## Response of wet adhesion to surface polarity

**Question.** An underfill adheres to polyimide treated in an oxygen plasma, and liquid water reaches the edge of the joint. How does the tendency to debond respond when (A) the plasma is omitted, (B) the plasma is intensified, (C) the underfill is made more polar, (D) its dispersive surface energy is raised, or (E) the liquid is made less polar?

### The criterion

Let $a$, $s$ and $w$ label the adhesive (underfill), the solid (polyimide) and water. We take flat, uniform interfaces that separate reversibly at fixed temperature and pressure, with no covalent bonds across the joint, no swelling and no stored elastic energy. Each surface energy is the sum of a dispersive and a polar part, $\gamma_a=a_d+a_p$, and defines a vector $\mathbf a=(\sqrt{a_d},\sqrt{a_p})$; likewise for $s$ and $w$. For each pair of phases we adopt the geometric-mean rule,

$$\gamma_{as}=\gamma_a+\gamma_s-2\sqrt{a_ds_d}-2\sqrt{a_ps_p}=|\mathbf a-\mathbf s|^2 .$$

Dry separation replaces the interface by two bare surfaces and costs, per unit area,

$$W_0=\gamma_a+\gamma_s-\gamma_{as}=2\sqrt{a_ds_d}+2\sqrt{a_ps_p}. \tag{1}$$

Separation in water creates two wet interfaces instead, at the cost $W=\gamma_{aw}+\gamma_{sw}-\gamma_{as}$. Writing $\mathbf a-\mathbf s=(\mathbf a-\mathbf w)-(\mathbf s-\mathbf w)$ and expanding the square gives $W=2(\mathbf a-\mathbf w)\cdot(\mathbf s-\mathbf w)$, or

$$W=2(\sqrt{a_d}-\sqrt{w_d})(\sqrt{s_d}-\sqrt{w_d})+2(\sqrt{a_p}-\sqrt{w_p})(\sqrt{s_p}-\sqrt{w_p}). \tag{2}$$

Since $W$ is the change in Gibbs energy per debonded area, $W<0$ favours debonding without any applied load.

The reference joint is a model with the following assumed values, and all numerical results belong to this model. Plasma treatment is represented by an increase of $s_p$ at fixed $s_d$.

| Model phase | Dispersive part (mJ/m²) | Polar part (mJ/m²) |
|---|---|---|
| Underfill | 35 | 5 |
| Treated polyimide | 40 | 30 |
| Water | 22 | 50 |

### Prediction by reasoning

Let $x$ be one component of the adhesive or the solid, $y$ its partner of the same kind across the joint, and $z$ the corresponding component of water. Equations (1) and (2) are linear in $\sqrt x$, so a finite change $x\to x'$ gives

$$\Delta W=2(\sqrt y-\sqrt z)(\sqrt{x'}-\sqrt x),\qquad \frac{\Delta W}{\Delta W_0}=1-\sqrt{\frac zy}. \tag{3}$$

Raising $x$ strengthens the attraction both to the partner and to water. The dry joint gains, while the wet joint gains if $y>z$ and loses if $y<z$.

**A and B.** The partner of $s_p$ is $a_p$, which is smaller than $w_p$. Omitting the plasma therefore raises $W$, and intensifying it lowers $W$. The ratio in (3) is −2.16: the wet response opposes the dry one and is more than twice as large.

**C.** The partner of $a_p$ is $s_p$, also smaller than $w_p$, so a more polar underfill lowers $W$. Because $s_p$ lies closer to $w_p$ than $a_p$ does, the ratio is smaller in magnitude, −0.291.

**D.** The partner of $a_d$ is $s_d$, which exceeds $w_d$. Both works rise, and the wet joint keeps a fraction 0.258 of the dry gain.

**E.** The liquid does not enter $W_0$. It enters both factors of the polar term in (2), so $w_p\to w_p'$ gives

$$\Delta W=2\left(\sqrt{w_p'}-\sqrt{w_p}\right)\left(\sqrt{w_p'}+\sqrt{w_p}-\sqrt{a_p}-\sqrt{s_p}\right). \tag{4}$$

While the liquid remains more polar than both polymers, the last bracket is positive, and lowering $w_p$ lowers $W$.

### Calculation

Each row changes one parameter of the reference joint to a new assumed value. All energies are in mJ/m².

| Case | Change | $W_0$ | $\Delta W_0$ | $W$ | $\Delta W$ |
|---|---|---|---|---|---|
| Reference | none | 99.3 | 0 | 19.4 | 0 |
| A | $s_p\to$ 5 (assumed) | 84.8 | -14.5 | 50.8 | +31.3 |
| B | $s_p\to$ 60 (assumed) | 109.5 | +10.1 | -2.5 | -21.9 |
| C | $a_p\to$ 20 (assumed) | 123.8 | +24.5 | 12.3 | -7.1 |
| D | $a_d\to$ 50 (assumed) | 113.9 | +14.6 | 23.2 | +3.8 |
| E | $w_p\to$ 40 (assumed) | 99.3 | 0 | 10.9 | -8.5 |

The signs agree with the predictions. Of the five changes, B alone makes $W$ negative, although it increases the dry work of adhesion.

### Where the signs reverse

For $a_p<w_p$, the work $W$ decreases monotonically with $s_p$. Setting (2) to zero gives the threshold $s_p^*$:

$$\sqrt{s_p^*}=\sqrt{w_p}+\frac{(\sqrt{a_d}-\sqrt{w_d})(\sqrt{s_d}-\sqrt{w_d})}{\sqrt{w_p}-\sqrt{a_p}}. \tag{5}$$

When both polymers have larger dispersive parts than water, the fraction is positive, and the solid must become more polar than water before debonding is favoured. The model gives $s_p^*=$ 56.0 mJ/m², between the reference joint and case B.

Once $s_p$ exceeds $w_p$, equation (3) also reverses the response to the polarity of the underfill. Change C, which lowered $W$ on the reference surface, raises it by 3.02 mJ/m² on the surface of case B, from -2.52 to +0.50 mJ/m². On that surface the more polar underfill removes the thermodynamic drive to debond.

The two curves of the wet work $W$ against $s_p$ cross at $s_p=w_p=$ 50 mJ/m², so the more polar underfill ($a_p=$ 20 mJ/m²) holds less well in water than the reference one ($a_p=$ 5 mJ/m²) to the left of this point and better to the right. With the dispersive parts and water held at their reference values, both curves fall as the polyimide becomes more polar. For the reference underfill, $W$ passes through zero at $s_p^*=$ 56.0 mJ/m², while the dry work $W_0$, drawn for comparison, keeps rising.

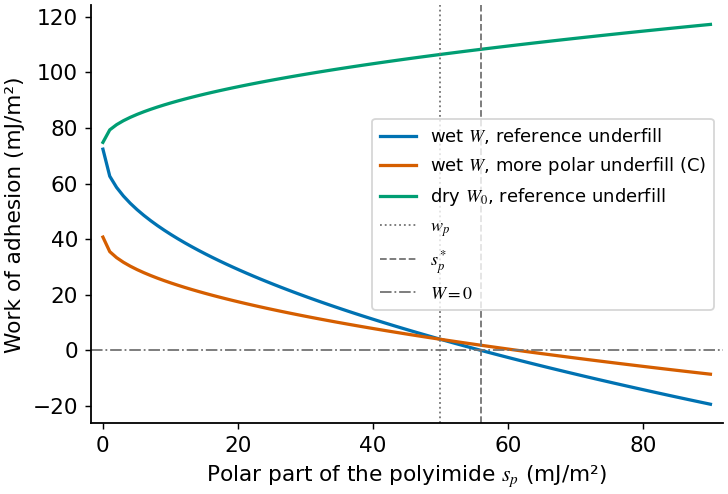

